# Expected R factor and goodness of fit in Rietveld refinement

## Conventions and premises

A powder pattern consists of counts $y_i$ at steps $i=1,\dots,N$. A Rietveld refinement adjusts $P<N$ parameters $p$ (scale, structure, profile, background) of a calculated pattern $y_{c,i}(p)$ by weighted least squares. With weights $w_i>0$, write

$$S=\min_p\sum_i w_i\,(y_i-y_{c,i})^2,\qquad D=\sum_i w_i\,y_i^2,\qquad \nu=N-P .$$

The weighted profile R factor and the goodness of fit are

$$R_{wp}=\sqrt{S/D},\qquad \chi^2=S/\nu .$$

Here $\chi^2$ is the reduced quantity, and "goodness of fit" means $\chi^2$ itself, not its root. The counts include the background. Angle brackets denote a mean over repeated scans, and a bar denotes a mean over the steps of one pattern.

Unless a problem changes them, the premises are:

1. The $y_i$ are independent Poisson variables with means $\mu_i>0$. The smallest mean is $\mu_{\min}$.
2. The weights are fixed numbers, $w_i=1/\sigma_i^2$, where $\sigma_i^2$ is the true variance of $y_i$.
3. The calculated pattern is linear in unconstrained parameters, $y_c=y_0+Jp$, with a fixed $N\times P$ matrix $J$ of rank $P$. A nonlinear profile is replaced by its first-order expansion about a reference pattern $y_0$, and the results are those of this linearised model.

A model is called **correct** if some $p$ gives $y_{c,i}=\mu_i$ at every step.

## Problem 1. Noise of one step

Find the first four moments of $z=(y-\mu)/\sqrt{\mu}$ for a Poisson count $y$ of mean $\mu$. Find the mean and variance of $z^2$.

**Solution.** The generating function of the central moments is

$$\langle e^{u(y-\mu)}\rangle=e^{-u\mu}\sum_{k=0}^{\infty}e^{-\mu}\frac{(\mu e^{u})^k}{k!}=\exp\left[\mu\,(e^u-1-u)\right].$$

Expand in $u$:

$$1+\mu\frac{u^2}{2!}+\mu\frac{u^3}{3!}+(3\mu^2+\mu)\frac{u^4}{4!}+\dots$$

The variance is $\sigma^2=\mu$, so premise 2 means $w_i=1/\mu_i$. Division by the powers of $\sqrt\mu$ gives

$$\langle z\rangle=0,\quad \langle z^2\rangle=1,\quad \langle z^3\rangle=\frac{1}{\sqrt\mu},\quad \langle z^4\rangle=3+\frac1\mu . \tag{1}$$

Thus $z^2$ has mean 1 and variance $2+1/\mu$. Before any parameter is fitted, each step contributes on average one unit to the weighted sum of squares about the true pattern, whether it lies on a peak or in the background.

## Problem 2. The refinement as a projection

Carry out the minimisation. Write $S$ as a quadratic form in the noise, and find the trace of its matrix and the range of its diagonal elements.

**Solution.** Absorb the weights by defining

$$A_{ia}=\frac{J_{ia}}{\sqrt{\mu_i}},\qquad d_i=\frac{\mu_i-y_{0,i}}{\sqrt{\mu_i}} .$$

The vector of weighted residuals is $z+d-Ap$. Its squared length is least when the normal equations $A^TA\,p=A^T(z+d)$ hold. Since $A$ has rank $P$, the matrix $A^TA$ is invertible, and the residual vector at the minimum is

$$r=M(z+d),\qquad M=\mathbf 1-A(A^TA)^{-1}A^T .$$

Direct multiplication gives $M^T=M$, $M^2=M$ and $MA=0$. So $M$ is the orthogonal projector onto the directions that the parameters cannot reach. Cyclic permutation under the trace gives

$$\operatorname{tr}M=N-\operatorname{tr}\left[(A^TA)^{-1}A^TA\right]=N-P=\nu .$$

From $M_{ii}=\sum_jM_{ij}^2\ge M_{ii}^2$ follows $0\le M_{ii}\le1$.

Define the misfit vector $g=Md$ and its squared length $\lambda=g^Tg$. Then

$$S=r^Tr=z^TMz+2\,g^Tz+\lambda . \tag{2}$$

The model is correct when $d$ is a combination of the columns of $A$, which is equivalent to $g=0$ and to $\lambda=0$.

## Problem 3. Mean and variance of the residual sum

For a correct model, find the mean and variance of $S$ and of $\chi^2$. Compare Poisson noise with Gaussian noise of the same variance.

**Solution.** Here $S=\sum_{ij}M_{ij}z_iz_j$. Independence gives $\langle z_iz_j\rangle=\delta_{ij}$, so

$$\langle S\rangle=\operatorname{tr}M=N-P . \tag{3}$$

A product of four factors $z$ has zero mean if any index occurs just once. The remaining cases, two pairs or four equal indices, are collected with (1) in

$$\langle z_iz_jz_kz_l\rangle=\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}+\frac{\delta_{ijkl}}{\mu_i},$$

where $\delta_{ijkl}$ is 1 for four equal indices and 0 otherwise. Contract with $M_{ij}M_{kl}$:

$$\langle S^2\rangle=(\operatorname{tr}M)^2+2\operatorname{tr}M^2+\sum_i\frac{M_{ii}^2}{\mu_i}.$$

With $M^2=M$,

$$\operatorname{Var}S=2(N-P)+\sum_i\frac{M_{ii}^2}{\mu_i}. \tag{4}$$

For Gaussian noise $\langle z^4\rangle=3$, the last sum is absent, and the variance is $2(N-P)$. In an orthonormal eigenbasis of $M$, which has $\nu$ eigenvalues 1 and $P$ eigenvalues 0, $S$ is then a sum of $\nu$ squared independent unit normal variables. It follows the chi-squared distribution with $\nu$ degrees of freedom.

For Poisson noise, $M_{ii}^2\le M_{ii}$ bounds the last sum by $\nu/\mu_{\min}$. Therefore

$$\langle\chi^2\rangle=1,\qquad \frac2\nu\le\operatorname{Var}\chi^2\le\frac2\nu\left(1+\frac{1}{2\mu_{\min}}\right). \tag{5}$$

One more independent parameter in a correct model lowers $\langle S\rangle$ by one and leaves $\langle\chi^2\rangle$ at 1.

## Problem 4. The expected R factor

Define $R_{exp}$ as the value that $R_{wp}$ takes when $S$ equals its mean for a correct model. Relate it to $\chi^2$, express it through the mean count, and find its scatter from scan to scan.

**Solution.** Insert (3) in the definition of $R_{wp}$:

$$R_{exp}=\sqrt{\frac{N-P}{\sum_iw_iy_i^2}},\qquad \chi^2=\left(\frac{R_{wp}}{R_{exp}}\right)^2 . \tag{6}$$

The second relation holds for any positive weights, because $D$ cancels in the ratio. By (5), $\chi^2$ of a correct model has mean 1 and positive variance, so it falls below 1 with nonzero probability. Hence $R_{exp}$ is not a lower bound on $R_{wp}$.

One term of $D$ is

$$\frac{y_i^2}{\mu_i}=\mu_i+2\sqrt{\mu_i}\,z_i+z_i^2 .$$

By (1), its mean is $\mu_i+1$. Its variance is $4\mu_i$ from the linear term, plus $2+1/\mu_i$ from the quadratic term, plus $4\sqrt{\mu_i}\langle z_i^3\rangle=4$ from their covariance. Summing over independent steps,

$$\langle D\rangle=N(\bar\mu+1),\qquad \operatorname{Var}D=\sum_i\left(4\mu_i+6+\frac1{\mu_i}\right).$$

Let a hat mark an R factor in which $S$ and $D$ are replaced by their means. Then

$$\hat R_{exp}=\sqrt{\frac{1-P/N}{\bar\mu+1}}\;\approx\;\frac{1}{\sqrt{\bar\mu}}\qquad(P\ll N,\ \bar\mu\gg1). \tag{7}$$

The pattern enters (7) through its mean count alone, so the distribution of the counts among peaks and background does not affect $\hat R_{exp}$.

Since $R_{exp}\propto D^{-1/2}$, its relative standard deviation is, to first order in the fluctuation of $D$,

$$\frac{\sqrt{\operatorname{Var}D}}{2\langle D\rangle}\le\frac{\sqrt{4\bar\mu+6+1/\mu_{\min}}}{2\sqrt N\,(\bar\mu+1)} . \tag{8}$$

For large counts the right side approaches $1/\sqrt{N\bar\mu}$, the inverse root of the total count.

## Problem 5. Other weights and rescaled data

(a) Find $R_{exp}$ for the weights $w_i=1/y_i$, with all $y_i>0$.

(b) The counts are multiplied by a constant $\kappa$ and then weighted as if they were counts. Find the effect on $R_{wp}$, $R_{exp}$ and $\chi^2$.

**Solution.** (a) Now $D=\sum_iy_i=N\bar y$, and (6) gives

$$R_{exp}=\sqrt{\frac{1-P/N}{\bar y}} . \tag{9}$$

This has the same limit as (7). These weights depend on the noise and do not satisfy premise 2, so (9) is an evaluation of the definition (6), while (3) to (5) refer to $w_i=1/\mu_i$.

(b) The substitutions are $y\to\kappa y$, $y_c\to\kappa y_c$ and $w\to w/\kappa$. Both $S$ and $D$ gain a factor $\kappa$. Hence

$$R_{wp}\to R_{wp},\qquad R_{exp}\to R_{exp}/\sqrt\kappa,\qquad \chi^2\to\kappa\chi^2 .$$

A correct model then has $\langle\chi^2\rangle=\kappa$. The true variance of $\kappa y_i$ is $\kappa^2\mu_i$, and the weights $1/(\kappa^2\mu_i)$ restore $\langle\chi^2\rangle=1$.

## Problem 6. An incorrect model

Find the mean and variance of $S$ for $\lambda>0$, and give the meaning of $\lambda$.

**Solution.** The term of (2) that is linear in $z$ has zero mean, so

$$\langle S\rangle=\nu+\lambda,\qquad \langle\chi^2\rangle=1+\frac{\lambda}{\nu}. \tag{10}$$

Setting $z=0$ in (2) shows that $\lambda$ is the residual sum of a fit to the noise-free pattern:

$$\lambda=\min_p\sum_i\frac{(\mu_i-y_{c,i})^2}{\mu_i}. \tag{11}$$

The variance has three parts. The quadratic term of (2) contributes (4). The linear term contributes $4\sum_ig_i^2$. Twice their covariance is

$$4\sum_{ijk}M_{ij}\,g_k\langle z_iz_jz_k\rangle=4\sum_i\frac{M_{ii}\,g_i}{\sqrt{\mu_i}},$$

because a triple product has zero mean unless its three indices agree. The sums combine into a square:

$$\operatorname{Var}S=2\nu+\sum_i\left(2g_i+\frac{M_{ii}}{\sqrt{\mu_i}}\right)^2\le2\nu+\left(2\sqrt\lambda+\sqrt{\frac{\nu}{\mu_{\min}}}\right)^2 . \tag{12}$$

The bound follows from the triangle inequality and the estimate used for (5).

## Problem 7. Dependence on counting time

Let $\mu$, $y_0$ and $J$ be proportional to the counting time $t$ per step, at fixed $N$ and $P$. The reference pattern has relative errors $e_i$ that do not depend on $t$, so that $y_{0,i}=(1-e_i)\mu_i$.

(a) Find $\langle\chi^2\rangle$ as a function of the mean count.

(b) Find $\hat R_{wp}$ and the limit of $R_{wp}$ for long counting.

(c) Find the mean count at which the misfit becomes visible in $\chi^2$.

**Solution.** (a) The matrix $A$ is proportional to $\sqrt t$, and this factor cancels in $M$. The vector $d_i=e_i\sqrt{\mu_i}$ is proportional to $\sqrt t$ as well. Hence $\lambda=d^TMd\propto t$, and the **relative misfit** $\varepsilon$, defined by

$$\varepsilon^2=\frac{\lambda}{N\bar\mu},$$

does not depend on $t$. By (11), $\varepsilon$ is the value of $R_{wp}$ for the noise-free pattern, for which $D=N\bar\mu$. Equation (10) becomes

$$\langle\chi^2\rangle-1=\frac{N}{N-P}\,\varepsilon^2\,\bar\mu\;\propto\;t . \tag{13}$$

A projection cannot lengthen a vector, so

$$\varepsilon^2\le\frac{\sum_i\mu_ie_i^2}{\sum_i\mu_i}.$$

The part of the error that the parameters can absorb drops out of (13). For example, take the same $e_i\ne1$ at every step and refine a factor that multiplies the whole pattern $y_0$, background included. One column of $A$ is then proportional to $\sqrt{\mu_i}$, the vector $d$ lies along it, and $\varepsilon=0$.

With the wrongly scaled data of Problem 5(b), at fixed $\kappa$, the mean is $\kappa(1+\lambda/\nu)$. Its intercept at $t=0$ is $\kappa$, and its slope is nonzero when there is a misfit. Two counting times thus separate the two faults.

(b) Divide $\langle S\rangle$ by $\langle D\rangle$:

$$\hat R_{wp}^2=\hat R_{exp}^2+\varepsilon^2\frac{\bar\mu}{\bar\mu+1}=\varepsilon^2+\frac{\nu/N-\varepsilon^2}{\bar\mu+1}. \tag{14}$$

For $0<\varepsilon^2<\nu/N$, longer counting lowers $\hat R_{wp}$ while it raises $\langle\chi^2\rangle$.

The variances of $S$ and $D$ grow at most linearly in $t$, by (12) and Problem 4. The variances of $S/t$ and $D/t$ therefore tend to zero. By Chebyshev's inequality, $R_{wp}\to\varepsilon$ and $R_{exp}\to0$ in probability as $t\to\infty$.

(c) As a convention, call the misfit visible when the excess (13) reaches $3\sqrt{2/\nu}$, which is three standard deviations of $\chi^2$ for a correct model with Gaussian noise. This happens at the mean count

$$\bar\mu_*=\frac{3\sqrt{2\nu}}{N\varepsilon^2}. \tag{15}$$

Halving $\varepsilon$ requires four times the counting time to reach this threshold.

## Problem 8. Relative misfit of a wrong line width

An isolated Gaussian line without background is fitted by a Gaussian with the correct centre and $\rho$ times the true width, where $0<\rho<\sqrt2$. The area is the one refined parameter. Find $\varepsilon$ in the limit of fine steps, where sums become integrals over the whole line.

**Solution.** Measure the position $x$ from the centre in units of the true standard deviation, and write

$$\phi_\rho(x)=\frac{e^{-x^2/2\rho^2}}{\rho\sqrt{2\pi}} .$$

For a total count $C$, the true line is $C\phi_1$ and the calculated line is $aC\phi_\rho$. Both Gaussians have unit area, so (11) gives

$$\varepsilon^2=\min_a\int\frac{(\phi_1-a\phi_\rho)^2}{\phi_1}\,dx=\min_a\left(1-2a+a^2I_\rho\right),$$

$$I_\rho=\int\frac{\phi_\rho^2}{\phi_1}\,dx=\frac{1}{\rho^2\sqrt{2\pi}}\int e^{-x^2(1/\rho^2-1/2)}\,dx=\frac{1}{\rho\sqrt{2-\rho^2}} .$$

The integral converges for $\rho<\sqrt2$. The minimum lies at $a=1/I_\rho$, so

$$\varepsilon^2=1-\rho\sqrt{2-\rho^2}=1-\sqrt{1-(\rho^2-1)^2}. \tag{16}$$

To leading order in the width error, $\varepsilon=\sqrt2\,|\rho-1|$. The refined area is too small by the fraction $1-a=\varepsilon^2$. The width error thus enters $\varepsilon$ in first order and the area in second order.

## Problem 9. Added background

A model with $\lambda>0$ contains a refined constant background. A constant $B>0$ is added to every mean count, and the weights change according to premise 2. Show that $\langle\chi^2\rangle$, $\hat R_{exp}$ and $\hat R_{wp}$ all fall.

**Solution.** The background parameter absorbs $B$ in the numerators of (11), which leaves

$$\lambda(B)=\min_p\sum_i\frac{(\mu_i-y_{c,i})^2}{\mu_i+B}.$$

Evaluate the sum at the parameters that are best for $B=0$. Every nonzero term is smaller than before, and minimising again cannot raise the sum. So $\lambda(B)<\lambda(0)$, and $\langle\chi^2\rangle$ falls by (10).

The denominator $\langle D\rangle=N(\bar\mu+B+1)$ rises. Both $\hat R_{exp}^2=\nu/\langle D\rangle$ and $\hat R_{wp}^2=(\nu+\lambda)/\langle D\rangle$ therefore fall.

## Problem 10. A corundum scan with a correct model

A corundum powder is scanned on a laboratory diffractometer in 5000 steps at a mean of 400 counts.

Represent the scan by an assumed model pattern. It has 25 equal cells of $L=$ 200 steps. Each cell holds one Gaussian reflection, confined to that cell, with an assumed standard deviation $s=$ 5 steps on an assumed flat background of $b=$ 100 counts:

$$\mu_n=b+h\,e^{-n^2/2s^2},\qquad n=-L/2,\dots,L/2-1 .$$

The refined parameters are one height per reflection, standing for the scale and structure parameters, and one common background. Results that depend on these choices belong to the model pattern, not to corundum.

Find $R_{exp}$, its scatter, and the range of $\chi^2$ and $R_{wp}/R_{exp}$ for a correct model.

**Solution.** There are $P=$ 26 parameters, so $\nu=$ 4974. The mean count fixes the peak height,

$$h=\frac{L(\bar\mu-b)}{\sum_ne^{-n^2/2s^2}},$$

at 4787 counts.

Equation (7) gives $\hat R_{exp}=$ 4.981 %. The weights $1/y_i$ with $\bar y=$ 400 give 4.987 % by (9). The estimate $1/\sqrt{\bar\mu}$ gives 5.000 %.

Every mean count is at least $b$, so $b$ may replace $\mu_{\min}$ in the bounds. By (8), $R_{exp}$ scatters by at most 0.071 % of its own value, to first order.

By (5), the standard deviation of $\chi^2$ lies between 0.02005 and 0.02010. Chebyshev's inequality places $\chi^2$ within three standard deviations of 1 with probability at least 8/9. With at least that probability, $\chi^2$ lies between 0.940 and 1.060, and $R_{wp}/R_{exp}$ lies between 0.969 and 1.030.

## Problem 11. The same scan with a wrong line width

The calculated reflections are now held at $\rho$ times the true width, with an assumed $\rho=$ 1.03. The refined parameters are those of Problem 10.

(a) Find $\varepsilon$, $\langle\chi^2\rangle$ and $\hat R_{wp}$.

(b) Repeat with $B=$ 400 counts of added background.

(c) Return to the original background and vary the counting time.

**Solution.** (a) The sum in (11) is strictly convex in the parameters and unchanged by permutations of the cells. Its unique minimum therefore has equal heights in all cells, and it suffices to fit one cell by $h'f_n+b'$, with $f_n=e^{-n^2/2\rho^2s^2}$. The normal equations are

$$h'\sum_n\frac{f_n^2}{\mu_n}+b'\sum_n\frac{f_n}{\mu_n}=\sum_nf_n,\qquad h'\sum_n\frac{f_n}{\mu_n}+b'\sum_n\frac{1}{\mu_n}=L .$$

They give $h'=$ 4657 counts and $b'=$ 99.05 counts. At the minimum, the weighted residual is orthogonal to the weighted calculated pattern. The sum (11) then reduces to $\sum_i(\mu_i-y_{c,i})$, and for $N/L$ cells

$$\lambda=\frac NL\left(L\bar\mu-h'\sum_nf_n-b'L\right).$$

The result is $\lambda=$ 1884, so $\varepsilon=$ 3.07 %. This is below the 4.31 % that (16) gives for a line without background.

Equations (13) and (14) give $\langle\chi^2\rangle=$ 1.38 and $\hat R_{wp}=$ 5.85 %. By (12), the standard deviation of $\chi^2$ is at most 0.028. The mean excess over 1 is 18.9 times $\sqrt{2/\nu}$, so the misfit is visible.

(b) Solve the same equations with $\mu_n+B$ in place of $\mu_n$. Now $\lambda=$ 1186 and $\langle\chi^2\rangle=$ 1.24. The R factors fall to $\hat R_{exp}=$ 3.52 % and $\hat R_{wp}=$ 3.92 %. The wrong model on the high background has a lower $\hat R_{wp}$ than the correct model on the original background.

(c) The counting time is proportional to $\bar\mu$. By (13), $\langle\chi^2\rangle-1$ rises by 9.47 × 10⁻⁴ per unit of mean count. Equations (7), (13) and (14) give:

| $\bar\mu$ | $\hat R_{exp}$ (%) | $\hat R_{wp}$ (%) | $\langle\chi^2\rangle$ |
|---|---|---|---|
| 25 | 19.6 | 19.8 | 1.02 |
| 400 | 4.98 | 5.85 | 1.38 |
| 1600 | 2.49 | 3.95 | 2.52 |
| 6400 | 1.25 | 3.31 | 7.06 |

The threshold (15) is $\bar\mu_*=$ 63.5 counts, so the misfit is not visible in the first row and is visible in the other three. The width error is the same in all four rows. With longer counting, $\hat R_{wp}$ falls towards $\varepsilon=$ 3.07 %, $\hat R_{exp}$ falls towards zero, and $\langle\chi^2\rangle-1$ grows in proportion to the counting time.

Equations (7) and (14), which give the R factors of the table, are plotted against the mean count for $N=$ 5000, $P=$ 26 and $\rho=$ 1.03, with peaks and background both proportional to the counting time. At low counts the two curves nearly coincide, and they are still close at the threshold $\bar\mu_*$, where the misfit becomes visible in $\chi^2$. At high counts $\hat R_{wp}$ levels off at $\varepsilon$ while $\hat R_{exp}$ keeps falling as $1/\sqrt{\bar\mu}$, so the widening gap on the logarithmic axis shows the growth of $\langle\chi^2\rangle=(\hat R_{wp}/\hat R_{exp})^2$.

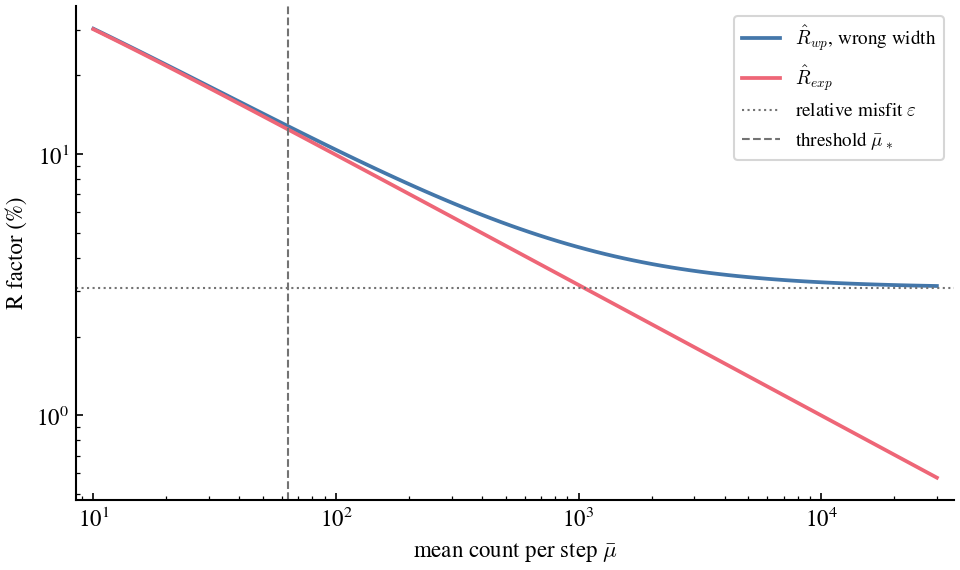

